# How does the Lennard-Jones tail correction scale, and where are its crossovers?

I model liquid O₂ at 90 K as classical Lennard-Jones spheres. I sum the pair energies out to a cutoff $r_c$ and treat the fluid beyond it as uniform. Which dimensionless parameters control the energy and this tail correction? What happens when each of them is small or large, and how big is the correction in my case?

## Answer

### Premises and the energy equation

Take $N$ classical, structureless particles in a homogeneous, isotropic, three-dimensional fluid, in the thermodynamic limit at number density $\rho$ and temperature $T$. Molecular rotation and vibration are not part of the model. The potential energy is a sum over pairs of

$$u(r)=4\varepsilon\left[(\sigma/r)^{12}-(\sigma/r)^{6}\right].$$

Let $g(r)$ be the radial distribution function for the untruncated potential, so that $4\pi r^2\rho\,g(r)\,dr$ is the mean number of neighbours in a shell. Equipartition gives the kinetic energy. Summing $u$ over shells and halving, so that each pair counts once, gives the excess energy $U_{\rm ex}$:

$$\frac UN=\frac32k_BT+\frac{U_{\rm ex}}N,\qquad \frac{U_{\rm ex}}N=2\pi\rho\int_0^\infty u(r)\,g(r)\,r^2\,dr. \tag{1}$$

### Dimensional analysis

The momentum integrals cancel from configurational averages, so the mass does not enter $g$. With $s=r/\sigma$ as the integration variable, three dimensionless parameters remain:

$$\rho^*=\rho\sigma^3,\qquad T^*=\frac{k_BT}{\varepsilon},\qquad x=\frac{r_c}{\sigma}.$$

Thus $U/(N\varepsilon)$ is a function of $\rho^*$ and $T^*$, and $x$ decides how it is split. Call $U_>$ the part of $U_{\rm ex}$ from $r>r_c$, and $U_{\rm tail}$ its value when $g=1$ there:

$$\frac{U_{\rm tail}}{N\varepsilon}=8\pi\rho^*\int_x^\infty\left(s^{-10}-s^{-4}\right)ds=\frac{8\pi}{3}\rho^*\left(\frac{1}{3x^9}-\frac1{x^3}\right). \tag{2}$$

The exponents follow from counting powers: a term $r^{-p}$ in the potential contributes in proportion to $r_c^{3-p}$, and its integral converges for $p>3$.

For $x\ge1$ the potential has one sign throughout the tail. If $|g-1|\le\eta$ there, it follows that

$$|U_>-U_{\rm tail}|\le\eta\,|U_{\rm tail}|. \tag{3}$$

### Small and large cutoff

**Large $x$.** Attraction dominates, and (2) is $-\tfrac{8\pi}{3}\rho^*x^{-3}$ times the correction factor $1-\tfrac13x^{-6}$.

**Small $x$.** Repulsion dominates, and (2) is $\tfrac{8\pi}{9}\rho^*x^{-9}$ times $1-3x^6$. This divergence comes from putting $g=1$ inside the core, since $U_>$ itself tends to $U_{\rm ex}$ as $x\to0$.

**Crossover.** The two terms cancel at $x=3^{-1/6}$, which is 0.833. The derivative of (2) with respect to $x$ is $-2\pi\rho^*x^2u(r_c)/\varepsilon$, so the minimum lies at $x=1$ and has the value $-16\pi\rho^*/9$.

To find the cutoff at which the tail has a chosen size $|U_{\rm tail}|/N=\delta\,k_BT$, write this condition on the branch $x>1$ as $x^3=x_0^3\left(1-\tfrac13x^{-6}\right)$. One iteration for large $x_0$ gives

$$x_\delta=x_0\left[1-\frac{1}{9x_0^6}+O(x_0^{-12})\right],\qquad x_0=\left(\frac{8\pi\rho^*}{3\,\delta\,T^*}\right)^{1/3}. \tag{4}$$

### Small and large density

**At fixed cutoff**, (2) is linear in $\rho^*$ and independent of $T^*$. For $x\ge1$ its size relative to the kinetic energy is

$$\Theta=\frac{|U_{\rm tail}|}{\tfrac32Nk_BT}=\frac{16\pi}{9}\,\frac{\rho^*}{T^*}\,\frac{1-\tfrac13x^{-6}}{x^3}. \tag{5}$$

Density and temperature enter through their ratio. The kinetic energy dominates at small $\rho^*/T^*$ and the tail at large $\rho^*/T^*$, with the crossover at $\Theta=1$.

**At fixed neighbour count**, the cutoff shrinks as the density grows. Let $n=\tfrac{4\pi}{3}\rho^*x^3$ be the number of particles in the cutoff sphere at the mean density. Eliminating $x$ from (2) gives

$$\frac{U_{\rm tail}}{N\varepsilon}=-\frac{32\pi^2\rho^{*2}}{9n}\left(1-\frac{16\pi^2\rho^{*2}}{27n^2}\right). \tag{6}$$

At low density the tail scales as $-\rho^{*2}/n$, so halving it takes twice as many neighbours. At high density the second term dominates and the tail scales as $\rho^{*4}/n^3$. The crossover, $\rho^*=3\sqrt3\,n/(4\pi)$, is the point $x=3^{-1/6}$ again.

### Low and high temperature

The temperature enters $U_{\rm ex}$ through $g$. Take $\rho^*\to0$ at fixed $T^*$, where $g\to e^{-u/k_BT}$. The substitution $z=2s^{-6}$ gives $u/\varepsilon=z^2-2z$ and $s^2|ds|=\tfrac{\sqrt2}{6}z^{-3/2}dz$. To first order in density, (1) becomes

$$\frac{U_{\rm ex}}{N\varepsilon}=\frac{\sqrt2\,\pi}{3}\rho^*\int_0^\infty\frac{z-2}{\sqrt z}\,e^{(2z-z^2)/T^*}dz. \tag{7}$$

Both temperature limits below are taken after this dilute limit.

**Small $T^*$.** The weight concentrates at the potential minimum, $z=1$. With $z=1+w$, the exponential is $e^{1/T^*}e^{-w^2/T^*}$ and the factor before it is $-1+\tfrac32w-\tfrac78w^2+\dots$ The Gaussian has area $\sqrt{\pi T^*}$ and $\langle w^2\rangle=T^*/2$, so Laplace's method gives

$$\frac{U_{\rm ex}}{N\varepsilon}=-\frac{\sqrt2\,\pi^{3/2}}{3}\rho^*\sqrt{T^*}\,e^{1/T^*}\left[1+\frac{7}{16}T^*+O(T^{*2})\right].$$

**Large $T^*$.** Put $z=t\sqrt{T^*}$, expand in $T^{*-1/2}$ and use $\int_0^\infty t^ae^{-t^2}dt=\tfrac12\Gamma\!\left(\tfrac{a+1}{2}\right)$:

$$\frac{U_{\rm ex}}{N\varepsilon}=\frac{\sqrt2\,\pi}{6}\Gamma(\tfrac34)\,\rho^*T^{*3/4}\left[1-\frac{3\,\Gamma(\tfrac14)}{2\,\Gamma(\tfrac34)\sqrt{T^*}}+O(1/T^*)\right].$$

The excess energy is now positive, and its ratio to the kinetic energy falls as $T^{*-1/4}$.

**Crossover.** The temperature derivative of $u\,e^{-u/k_BT}$ is proportional to $u^2e^{-u/k_BT}$, so (7) rises monotonically and has a single zero. Numerical solution puts it at $T^*$ = 25.2.

### The leading correction to g = 1

At finite density, assume that the direct correlation function $c(r)$ tends to $-u(r)/k_BT$ at large $r$. Assume also that its Fourier transform satisfies $1-\rho\hat c(q)>0$ at every wavenumber $q$. For $h=g-1$, the Ornstein–Zernike equation reads $\hat h=\hat c/(1-\rho\hat c)$.

The $r^{-6}$ decay of $c$ corresponds to a nonanalytic term proportional to $|q|^3$ in $\hat c$. This term passes into $\hat h$ multiplied by $d\hat h/d\hat c$ at $q=0$. That derivative is $S_0^2$, where $S_0=1/[1-\rho\hat c(0)]$ is the structure factor at zero wavenumber. Hence

$$h\to-\frac{S_0^2\,u}{k_BT}\to\frac{4S_0^2}{T^*s^6}.$$

Inserting this in (1) adds $-32\pi\rho^*S_0^2/(9T^*x^9)$ to (2). As $x\to\infty$,

$$\frac{U_>}{N\varepsilon}=-\frac{8\pi\rho^*}{3x^3}\left[1-\frac{1}{3x^6}\left(1-\frac{4S_0^2}{T^*}\right)+o(x^{-6})\right]. \tag{8}$$

Correlations therefore enter at the same order as the repulsive term of (2), with the opposite sign, and outweigh it when $T^*<4S_0^2$. In the dilute limit $S_0=1$, which puts this crossover at $T^*=4$.

### Numbers for the spherical O₂ model

Assume the round parameters $\varepsilon/k_B$ = 120 K, $\sigma$ = 0.34 nm and $\rho$ = 21 nm⁻³. The results are those of this model. At 90 K it has $T^*$ = 0.750 and $\rho^*$ = 0.825, and its kinetic energy is 1122 J/mol. Equations (2) and (5) give:

| $x$ | $r_c$ (nm) | $n$ | Tail energy (J/mol) | $\Theta$ |
|---|---|---|---|---|
| 2 | 0.680 | 27.7 | −858 | 0.764 |
| 2.5 | 0.850 | 54.0 | −441 | 0.393 |
| 3.5 | 1.19 | 148 | −161 | 0.143 |
| 5 | 1.70 | 432 | −55.2 | 0.0492 |

In every row the repulsive term is less than one percent of the attractive term, so all four cutoffs lie in the large-$x$ regime. Doubling $x$ from 2.5 to 5 divides the tail by 7.99.

By (4) with $\delta=3/2$, the tail equals the kinetic energy in size at $x$ = 1.83. Reducing it to $\delta$ = 0.01 takes $x$ = 9.73, a cutoff of 3.31 nm that encloses about 3200 neighbours.

The size of the tail, $|U_{\rm tail}|/(Nk_BT)$, is plotted from (2) against the cutoff on logarithmic axes, at $\rho^*$ = 0.825 and $T^*$ = 0.750. The tail is positive to the left of the dip at $x$ = 0.833, where its two terms cancel, and negative to the right. It then merges with the attractive $x^{-3}$ term, falling through the kinetic energy at $x$ = 1.83 and reaching $\delta$ = 0.01 only at $x$ = 9.73.

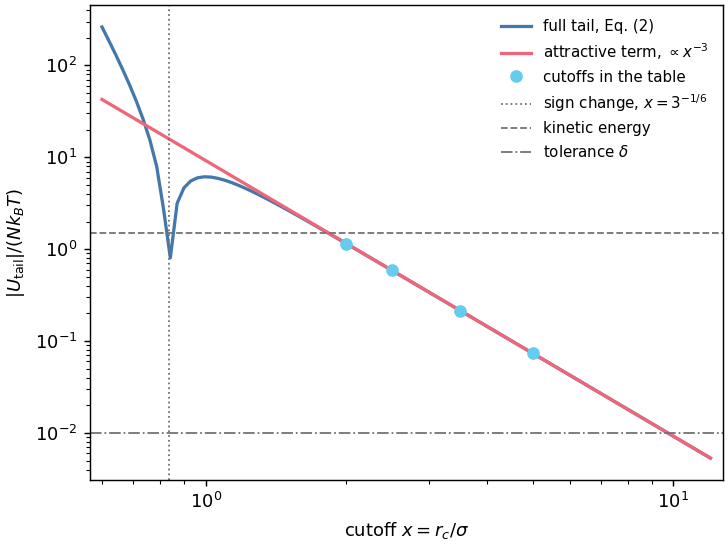

With an assumed bound $\eta$ = 0.1 beyond $x$ = 2.5, (3) limits the error left after adding the tail correction to 44 J/mol.

At this temperature the crossover in (8) lies at $S_0=\sqrt{T^*}/2$ = 0.433. With an assumed $S_0$ = 0.05 for the model liquid, the asymptotic correlation term is 0.013 times the repulsive term in size. For the dilute gas at the same temperature, that ratio is 5.33.